The Agrawal-Seth reject ratio with several faults per faulty chip

A chip is good if it carries no fault and faulty otherwise. The yield Y, with 0 < Y < 1, is the probability that a chip is good. Chips that pass the test are shipped, and a faulty chip that passes is an escape. The reject ratio r is the probability that a shipped chip is faulty; ppm means parts per million. Angle brackets denote averages.

Problem 1. The number of faults on a faulty chip

Premise A: a faulty chip carries n = 1 + K faults, where K is a Poisson variable of mean λ ≥ 0. Find the generating function G(z) = ⟨zⁿ⟩, the mean n₀ and the variance of n.

Solution. Since K = n − 1, the probability of n faults on a faulty chip is

P(n) = exp(−λ) λⁿ⁻¹/(n − 1)!,  n = 1, 2, 3, …  (1)

Put k = n − 1, take one factor z out of the sum and add up the exponential series:

G(z) = z exp(−λ) Σₖ (λz)ᵏ/k! = z exp[−λ(1 − z)].  (2)

Then G(1) = 1, G′(1) = 1 + λ and G″(1) = 2λ + λ². The mean is G′(1) and the variance is G″(1) + G′(1) − G′(1)², so

n₀ = 1 + λ,  Var(n) = n₀ − 1.  (3)

On the shift by 1. An unshifted Poisson count can be zero, and a chip with zero faults is good. The shift removes that value and leaves n₀ − 1 as the mean of the Poisson part.

On the meaning of n₀. The average runs over faulty chips. Over all chips the mean number of faults is (1 − Y)n₀. Premise A imposes no relation between Y and n₀.

Problem 2. From coverage to the chance of a miss

A list holds N possible faults. A test detects a fixed set of m < N of them, whatever other faults are present, and its coverage is T = m/N. A chip carries n ≤ N − m distinct faults, all subsets of that size being equally likely. Find the probability qₙ that all n are missed, and compare it with (1 − T)ⁿ.

Solution. Pick the faults one after another. After j misses, N − m − j undetected faults are left among N − j. With products over j = 0, …, n − 1,

qₙ = Π (N − m − j)/(N − j) = (1 − T)ⁿ Π (1 − aⱼ),

where aⱼ = jT/[(1 − T)(N − j)]. Each aⱼ lies in [0, 1), so the last product lies between 1 − Σaⱼ and 1. With N − j ≥ N − n + 1 and Σj = n(n − 1)/2,

0 ≤ 1 − qₙ/(1 − T)ⁿ ≤ T n(n − 1)/[2(1 − T)(N − n + 1)].  (4)

For N = 1000, m = 900 and n = 3, the relative deficit is 0.02688 and the bound is 0.02705.

On the power law. The bound vanishes as N → ∞ at fixed n and T, so qₙ tends to (1 − T)ⁿ. From here on this limit is adopted through two premises.

Premise B: each fault is detected with probability T, independently of the other faults and of their number.

Premise C: a chip fails when at least one of its faults is detected and passes otherwise. In particular, a good chip passes.

On unequal faults. Let each fault be drawn independently, entry i of the list with probability pᵢ. Premise B then holds with T equal to the sum of pᵢ over the detected entries. The coverage is thus weighted by occurrence, and a kind of fault that occurs but that the test does not address adds its whole weight to 1 − T.

Problem 3. Escapes and the reject ratio

From premises A to C, find the probability E that a manufactured chip is an escape, and then r.

Solution. A chip is faulty with probability 1 − Y, then has n faults with probability P(n), and then passes with probability (1 − T)ⁿ. Summing over n gives

E = (1 − Y) Σₙ P(n)(1 − T)ⁿ = (1 − Y) G(1 − T).  (5)

A passing chip is either good or an escape, so the probability of passing is Y + E. Divide E by this probability and insert (2) and (3):

r = E/(Y + E),  E = (1 − T)(1 − Y) exp[−(n₀ − 1)T].  (6)

This is the Agrawal-Seth reject ratio. It holds under premises A to C for 0 ≤ T ≤ 1 and n₀ ≥ 1.

On the factors. In E, the factor 1 − T is the chance of missing the one fault that every faulty chip has. The exponential is the chance of missing all K further faults, averaged over K.

On the denominator. E counts escapes per manufactured chip, E/(1 − Y) counts them per faulty chip, and r counts them per shipped chip. The quotient E/Y counts them per good chip and equals the odds r/(1 − r).

On the limits. At T = 0 everything is shipped and r = 1 − Y. At T = 1 nothing escapes and r = 0. At n₀ = 1 each faulty chip has a single fault, and (6) becomes

E₁ = (1 − Y)(1 − T),  r₁ = (1 − Y)(1 − T)/[1 − (1 − Y)T].  (7)

Problem 4. Which chips escape, and what moves r

For 0 < T < 1, find the distribution of the number of faults on an escape and the derivatives of r with respect to T, n₀ and Y.

Solution. By Bayes' theorem the probability of n faults on an escape is

P(n)(1 − T)ⁿ/G(1 − T) = exp[−λ(1 − T)] [λ(1 − T)]ⁿ⁻¹/(n − 1)!.

This is (1) with λ replaced by λ(1 − T). An escape therefore carries 1 + λ(1 − T) faults on average, and it has a single fault with probability exp[−λ(1 − T)].

For the derivatives, take the logarithm of the odds, which separates the factors:

ln[r/(1 − r)] = ln[(1 − Y)/Y] + ln(1 − T) − λT.  (8)

The left side has the differential dr/[r(1 − r)], so

∂r/∂T = −r(1 − r)[1/(1 − T) + λ],
∂r/∂n₀ = −r(1 − r)T,
∂r/∂Y = −r(1 − r)/[Y(1 − Y)].  (9)

On the sign of the second derivative listed. More faults per faulty chip lower r because Y is held fixed. The share of faulty chips stays the same, and each of them offers the test more chances of detection.

On high coverage. Expanding (6) about T = 1 gives

r = [(1 − Y)/Y] exp(−λ)(1 − T) + O((1 − T)²).

Here exp(−λ) is P(1), so the leading term comes from the chips with a single fault. Multiple faults reduce the coefficient, while r remains of first order in 1 − T.

Problem 5. How much the Poisson shape matters

Keep premises B and C, but allow any distribution on n = 1, 2, 3, … with mean n₀ = 1 + λ. Bound E and r at given Y, T and n₀.

Solution. Equation (5) did not use the form of P(n), so it still holds. Bernoulli's inequality gives

1 − (n − 1)T ≤ (1 − T)ⁿ⁻¹ ≤ 1.

Multiply by (1 − Y)(1 − T) and average over n:

E₁(1 − λT) ≤ E ≤ E₁.  (10)

Since r increases with E, r ≤ r₁. For T < 1 we also have r/r₁ = (E/E₁)(Y + E₁)/(Y + E) ≥ E/E₁. Hence

r₁(1 − λT) ≤ r ≤ r₁.  (11)

On the ends of the interval. For λ ≤ 1, a population with one fault on a fraction 1 − λ of the faulty chips and two on the rest reaches the lower end of (10). A population with 1 + J faults on a fraction λ/J and one on the rest approaches the upper end as J → ∞. For λ ≤ 1, then, the mean does not permit a narrower interval for E.

On n₀ close to 1. By (11), the single-fault value r₁ lies above r by at most the fraction (n₀ − 1)T of itself, whatever the distribution. Premise A selects a point inside the interval (10), namely E = E₁ exp(−λT).

Problem 6. Shifted and truncated Poisson counts

Replace premise A by a Poisson count of mean μ on every chip, good chips included. Find r and n₀, and compare E with (6) at the same Y and n₀.

Solution. The probability of no fault is Y = exp(−μ). The probability of passing is

Σₙ exp(−μ) μⁿ(1 − T)ⁿ/n! = exp(−μT) = Y^T,

with the sum starting at n = 0. Good chips contribute nothing to the mean count μ, so μ = (1 − Y)n₀. With the label P for this model,

r_P = 1 − Y^(1 − T),  n₀,P = −ln Y/(1 − Y).  (12)

The first of these is the Williams-Brown formula. The count on a faulty chip is now a Poisson count with the value zero removed, and its generating function is [exp(μz) − 1]/[exp(μ) − 1]. Insert this in (5) and use ln{[exp(x) − 1]/x} = x/2 + x²/24 + O(x⁴) at x = μ(1 − T) and x = μ. For T < 1,

ln(E_P/E₁) = −μT/2 − μ²(2T − T²)/24 + O(μ⁴).

The shifted model with the same mean has λ = n₀,P − 1 = μ/2 + μ²/12 + O(μ⁴), and ln(E/E₁) = −λT. Subtraction leaves

ln(E_P/E) = μ²T²/24 + O(μ⁴).  (13)

On the two models. Shifting a Poisson count and removing its zero are different operations. With Y and n₀ matched, their escape fractions have a ratio that departs from 1 at second order in μ.

On clustering. Let the Poisson mean μ vary from chip to chip. Jensen's inequality gives Y = ⟨exp(−μ)⟩ ≥ exp(−⟨μ⟩), so n₀ = ⟨μ⟩/(1 − Y) ≥ −ln Y/(1 − Y). At a given yield, such variation cannot bring n₀ below the value in (12).

Problem 7. The coverage needed for a target

Return to premise A. Find the coverage T* at which r equals a target r*, with 0 < r* < 1 − Y.

Solution. Write u = 1 − T. Setting E/Y = r*/(1 − r*) in (6) gives

u exp[−λ(1 − u)] = A,  A = r*Y/[(1 − r*)(1 − Y)].  (14)

The left side rises strictly from 0 to 1 as u goes from 0 to 1, and r* < 1 − Y is equivalent to A < 1. There is therefore a single root u*. For λ > 0, multiply by λ exp(λ) to get λu exp(λu) = λA exp(λ). The principal branch W of the Lambert function, defined by W(x) exp[W(x)] = x with W ≥ 0 for x ≥ 0, solves this:

u* = 1 − T* = W(λA exp(λ))/λ.  (15)

For λ = 0, (14) gives u* = A directly. By (9), every coverage above T* also meets the target.

On the gain from multiple faults. Equation (14) reads u* = A exp[λ(1 − u*)], so A ≤ u* ≤ A exp(λ). Multiple faults enlarge the permitted uncovered fraction by a factor of at most exp(n₀ − 1).

Problem 8. Finding Y and n₀ from the tester

The test is a sequence of steps. Premises B and C hold for each initial part of it, with that part's coverage t in place of T. Of M independent chips, M₁ have failed by coverage t₁ and M₂ by the final coverage T, where 0 < t₁ < T < 1 and both coverages are known. Estimate λ, Y and r, with standard errors for λ and r.

Solution. The fallout F(t), the probability of having failed by coverage t, is 1 − Y − E with E taken at t:

F(t) = (1 − Y)H(t),  H(t) = 1 − (1 − t) exp(−λt).  (16)

The yield cancels in the ratio

ρ = F(t₁)/F(T) = H(t₁)/H(T).  (17)

Set ρ = M₁/M₂ and solve for λ. Then set F(T) = M₂/M and obtain Y = 1 − F(T)/H(T).

On uniqueness. Define

D(t) = ∂ ln H/∂λ = t/[exp(λt)/(1 − t) − 1].

The bracket is a power series in t with positive coefficients and no constant term. Divided by t it increases with t, so D(t) decreases. Hence dρ/dλ = ρ[D(t₁) − D(T)] is positive. The ratio rises from t₁/T at λ = 0 towards 1 as λ → ∞, and each reading in that range gives a single λ.

On the pass fraction. The fraction that passes estimates Y + E, so it must not be inserted for Y in (6). Write F and H for the values at T. Then E = (1 − Y)(1 − H) = F(1 − H)/H and Y + E = 1 − F, so

r = F(1 − H)/[(1 − F)H] ≤ F(1 − T)/[(1 − F)T].  (18)

The inequality uses H = 1 − E/(1 − Y) ≥ T, which follows from (10). This bound needs neither n₀ nor premise A.

On the sampling error. M₂ is binomial with M trials and probability F. Given M₂, the count M₁ is binomial with M₂ trials and probability ρ. The conditional mean of M₁/M₂ does not depend on M₂, so the estimates of ρ and F are uncorrelated. From the equality in (18), ∂ ln r/∂λ = −T/H at fixed F, and ∂ ln r/∂F = 1/[F(1 − F)] at fixed λ. First-order propagation of the binomial variances gives the standard errors

σ_λ = √[ρ(1 − ρ)/M₂]/{ρ[D(t₁) − D(T)]},
(σ_r/r)² = (Tσ_λ/H)² + 1/[MF(1 − F)].  (19)

Problem 9. A mature mixed-signal controller

A controller in a mature 130 nm process is described by premises A to C with the following assumed parameters, so the results are those of this model. Each fault is analog with probability w = 0.2 and digital otherwise, independently of the other faults and of their number. The assumed coverages are T_d = 0.995 for digital and T_a = 0.92 for analog faults. In a made-up record of 200000 chips, 10500 have failed at an assumed intermediate coverage t₁ = 0.5, and 19600 at the end of the test. Find n₀, Y and r, and the effect of multiple faults.

Solution. Weighting by occurrence, as in Problem 2, gives

1 − T = (1 − w)(1 − T_d) + w(1 − T_a).  (20)

The digital term is 0.00400 and the analog term is 0.0160, so T = 0.980.

The record gives ρ = 0.5357, above the single-fault value t₁/T = 0.5102. Solving (17) and using (19),

n₀ = 1.107 ± 0.015.

The fallout is F = 0.0980 and H = 0.9820, so Y = 0.9002, against a pass fraction of 0.9020. Equation (6) now gives E = 1800 ppm of the manufactured chips and

r = 1990 ppm of the shipped chips,

with a standard error of 34 ppm.

On the size of the correction. At the same yield, (7) gives r₁ = 2210 ppm, so multiple faults lower the reject ratio by 9.9 %. At these values of Y and n₀, (11) confines r to the interval from 1980 to 2210 ppm for any distribution of the fault count. The bound (18), which uses the final fallout and coverage without a fit, is 2220 ppm.

On the unshifted model. At this yield (12) gives n₀,P = 1.053 and r_P = 2100 ppm. The fitted n₀ is larger than n₀,P, and the fitted r is smaller than r_P.

On the escapes. By Problem 4, a fraction 0.9979 of them carry a single fault. By (20), a missed fault is analog with probability w(1 − T_a)/(1 − T) = 0.80, although analog faults have the share 0.2 of all faults.

On the coverage. The standard error above treats the coverages as known. By (9), at fixed Y and n₀, a small relative change in 1 − T changes r in the same proportion times (1 − r)[1 + λ(1 − T)] = 1.000.

Problem 10. Bringing the controller to a target

For the same model the target is r* = 500 ppm. Find the coverage needed and decide which part of the test can supply it. Compare with a change of Y or n₀ at unchanged coverage.

Solution. Equation (14) gives A = 0.004512, and (15) gives u* = 0.005020, that is, T* = 0.99498. Taking n₀ = 1 would demand T* = 0.99549. Multiple faults enlarge the permitted uncovered fraction by the factor 1.11, whereas the present uncovered fraction has to shrink by the factor 3.98.

On the digital test. Even at T_d = 1, (20) leaves 1 − T = 0.0160, which exceeds u*. The reject ratio is then 1590 ppm, so work on the digital test alone cannot meet the target.

On the analog test. The digital term of (20) is smaller than u*, so the target can be met at unchanged T_d. Solving (20) for the analog coverage gives

T_a = 1 − [u* − (1 − w)(1 − T_d)]/w = 0.9949.

On the other two parameters. At unchanged T and n₀, (8) reaches the target when (1 − Y)/Y = r*/[(1 − r*)G(1 − T)], which requires Y = 0.973. At unchanged T and Y, (14) requires n₀ = 1 + ln[(1 − T)/A]/T = 2.52, more than twice the fitted value. With Y and n₀ as fitted and the digital test unchanged, the model controller meets the target when its analog coverage rises from 0.92 to 0.9949.

At high coverage the curves of r against 1 − T become parallel lines of unit slope on logarithmic axes, so multiple faults reduce the coefficient but leave r of first order in 1 − T. They are drawn from (6) at Y = 0.9002 for n₀ = 1, 1.107 and 2.52, and all meet at r = 1 − Y when T = 0. The fitted curve lies just below the single-fault one and crosses the target of 500 ppm at u* = 0.005020, whereas the lowest curve crosses it at the present uncovered fraction, 0.0200.

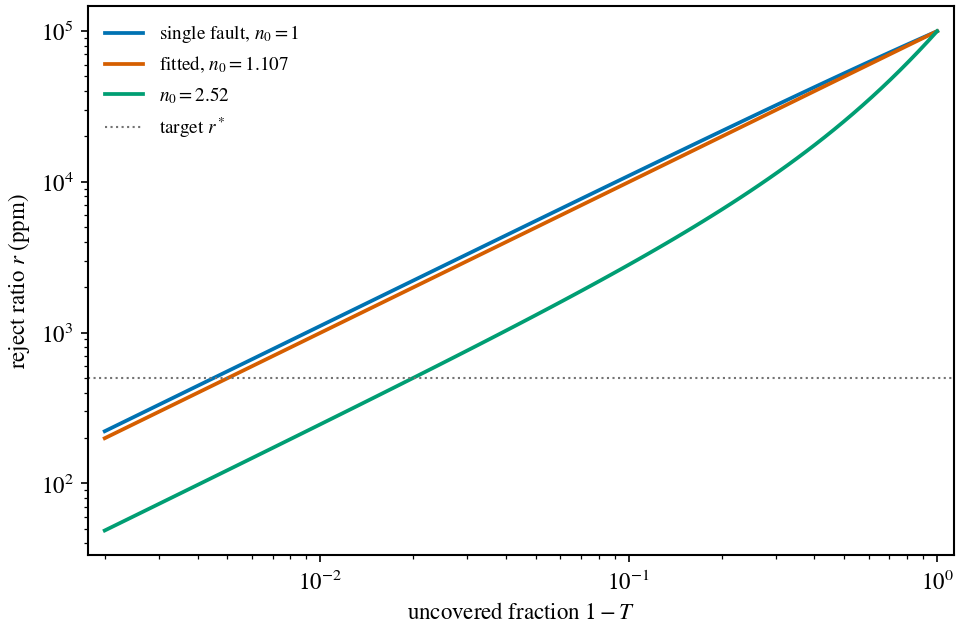

